# Inferring porosity and skeleton index from two ellipsometric readings

A porous SiOCH low-k film is measured twice by ellipsometry at one wavelength: with its pores evacuated, then with its pores full of toluene. The task is to infer two quantities that neither reading shows directly: the open porosity $P$, which is the fraction of the film volume that the liquid can enter, and the refractive index $n_s$ of the solid skeleton.

## The data

The film readings and their uncertainties were made for this exercise and rounded as data are. The liquid's index and its uncertainty are assumed parameters, so the results belong to this model film.

| Quantity | Value | Standard uncertainty |
|---|---|---|
| film index, pores empty, $n_e$ | 1.300 | 0.002 |
| film index, pores filled, $n_f$ | 1.435 | 0.002 |
| liquid index, $n_l$ (assumed) | 1.50 | 0.005 (assumed) |

The uncertainties include rounding, and the three errors are taken as independent. The model has these premises:

- The film is transparent, nonmagnetic, optically isotropic and homogeneous, so one real index describes it in each state.
- The film is rigid: filling changes neither its thickness nor its skeleton.
- The liquid fills every open pore and has its bulk index there.
- All pores are open. The last section drops this premise.

## Step 1: Find a quantity that adds by volume

**Predict:** the film is a mixture. Does its index $n$ equal the volume average of the constituents' indices?

In the Lorentz local-field model it is a different function of $n$ that averages. Let constituent $i$ have $N_i$ polarisable units per unit film volume, each with polarisability $\alpha_i$ (SI convention, dipole moment = $\alpha_i E_{loc}$). The dipole moment per volume is

$$p=\sum_i N_i\alpha_i\,E_{loc},\qquad E_{loc}=E+\frac{p}{3\varepsilon_0},\qquad p=\varepsilon_0(n^2-1)E .$$

Inserting the third relation into the second gives $E_{loc}=E\,(n^2+2)/3$. The first relation then becomes

$$B(n)\equiv\frac{n^2-1}{n^2+2}=\frac{1}{3\varepsilon_0}\sum_i N_i\alpha_i .$$

Let each constituent keep its pure number density within its share of the volume, and each unit its polarisability. Then $N_i$ is the volume fraction $f_i$ times the number density in the pure constituent. Hence $B(n)=\sum_i f_iB(n_i)$. An empty pore has $n=1$ and contributes zero.

## Step 2: Write both states and solve

**Predict:** which term is common to the empty and the filled film? Write both equations before reading on.

With $B_e=B(n_e)$, and likewise for $f$, $l$ and $s$,

$$B_e=(1-P)B_s,\qquad B_f=(1-P)B_s+PB_l .$$

The skeleton term is common, so subtraction removes it:

$$P=\frac{B_f-B_e}{B_l},\qquad B_s=\frac{B_e}{1-P},\qquad n_s=\sqrt{\frac{1+2B_s}{1-B_s}} .$$

The last formula is $B(n_s)=B_s$ solved for the index.

Now insert the data:

- $B_e$ = 0.1870, $B_f$ = 0.2609, $B_l$ = 0.2941
- $P$ = 0.251
- $B_s$ = 0.2498, so $n_s$ = 1.414

## Step 3: Carry the errors into the porosity

**Predict:** both film readings have the same uncertainty. Do they contribute equally to the error of $P$?

The slope of $B$ is

$$B'(n)=\frac{6n}{(n^2+2)^2}.$$

To first order in the errors,

$$dP=\frac{B'(n_f)\,dn_f-B'(n_e)\,dn_e-P\,B'(n_l)\,dn_l}{B_l}.$$

The slopes are 0.573 at $n_e$ and 0.523 at $n_f$, so the empty reading contributes more.

## Step 4: Carry the errors into the skeleton index

**Predict:** the skeleton formula starts from $B_e$. Is the empty reading therefore also the main source of error in $n_s$?

Differentiate $B_s=B_e/(1-P)$:

$$dB_s=\frac{dB_e+B_s\,dP}{1-P}.$$

Insert $dP=(dB_f-dB_e-P\,dB_l)/B_l$ and define $r=B_s/B_l$:

$$dB_s=\frac{(1-r)\,dB_e+r\,dB_f-rP\,dB_l}{1-P},\qquad dn_s=\frac{dB_s}{B'(n_s)} .$$

An error in $B_e$ enters twice, directly and through $P$, with opposite signs. Here $r$ = 0.849, so most of it cancels, and the filled reading dominates.

The limit $r=1$ shows why. Skeleton and liquid then have the same index, and the filled film has that index too, whatever its porosity. An error in the empty reading then has no first-order effect on $n_s$.

The filled-film curve is nearly flat, so raising the empty reading moves the crossing mainly sideways, to a lower porosity, and barely changes its height. Each curve shows the skeleton index that one reading alone requires at a given open porosity $P$, and a crossing is the pair that satisfies both readings. The filled reading is held at $n_f$ = 1.435 and the liquid index at $n_l$ = 1.50, while $n_e$ is 1.300 or, as an exaggerated error, 1.310.

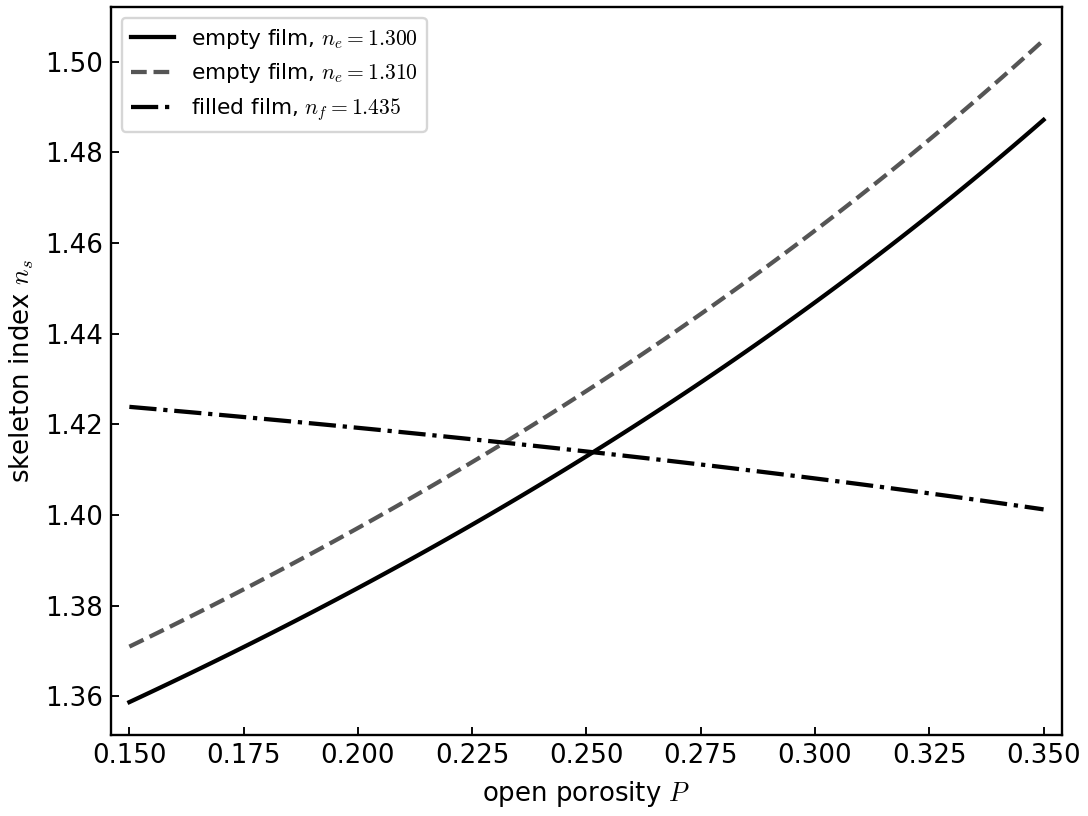

The table lists the first-order change in each result when one input rises by its standard uncertainty.

| Input raised | Change in $P$ | Change in $n_s$ |
|---|---|---|
| $n_e$ | -0.0039 | 0.0004 |
| $n_f$ | 0.0036 | 0.0022 |
| $n_l$ | -0.0021 | -0.0013 |

For independent errors, each column adds in quadrature:

- $P$ = 0.251 ± 0.006
- $n_s$ = 1.414 ± 0.003

These are standard uncertainties. The two results share their inputs, so their errors are correlated. The sum of the row products, divided by the product of the two uncertainties, gives a correlation coefficient of 0.61.

## Step 5: Test a shared offset

**Predict:** suppose the instrument reads both film indices too high by the same amount $\delta$. Which result suffers more?

Set $dn_e=dn_f=\delta$ and $dn_l=0$:

$$dP=\frac{B'(n_f)-B'(n_e)}{B_l}\,\delta,\qquad dn_s=\frac{(1-r)B'(n_e)+rB'(n_f)}{(1-P)\,B'(n_s)}\,\delta .$$

For $\delta$ = 0.002, the porosity changes by -0.00034, less than a tenth of its standard uncertainty above. The skeleton index changes by 0.0027, more than the offset itself. Subtracting the readings protects $P$ from most of a shared offset, but gives $n_s$ no such protection.

## Step 6: Drop the premise that all pores are open

**Predict:** let a fraction $Q$ of the film volume be closed, empty pores. Which of the two inferred values must be reinterpreted?

The skeleton now fills the fraction $1-P-Q$, so

$$B_e=(1-P-Q)B_s,\qquad B_f=(1-P-Q)B_s+PB_l .$$

The difference is still $PB_l$, so the formula for the open porosity stands. The other quotient becomes

$$\frac{B_e}{1-P}=B_s\left(1-\frac{Q}{1-P}\right).$$

It describes the skeleton together with its closed pores. For $Q>0$ it lies below $B_s$, and since $B$ rises with $n$, the index inferred in Step 2 is then lower than that of the skeleton. The two readings leave three unknowns, $P$, $Q$ and $B_s$: they fix $P$ and the product $(1-P-Q)B_s$, but cannot separate $Q$ from $B_s$.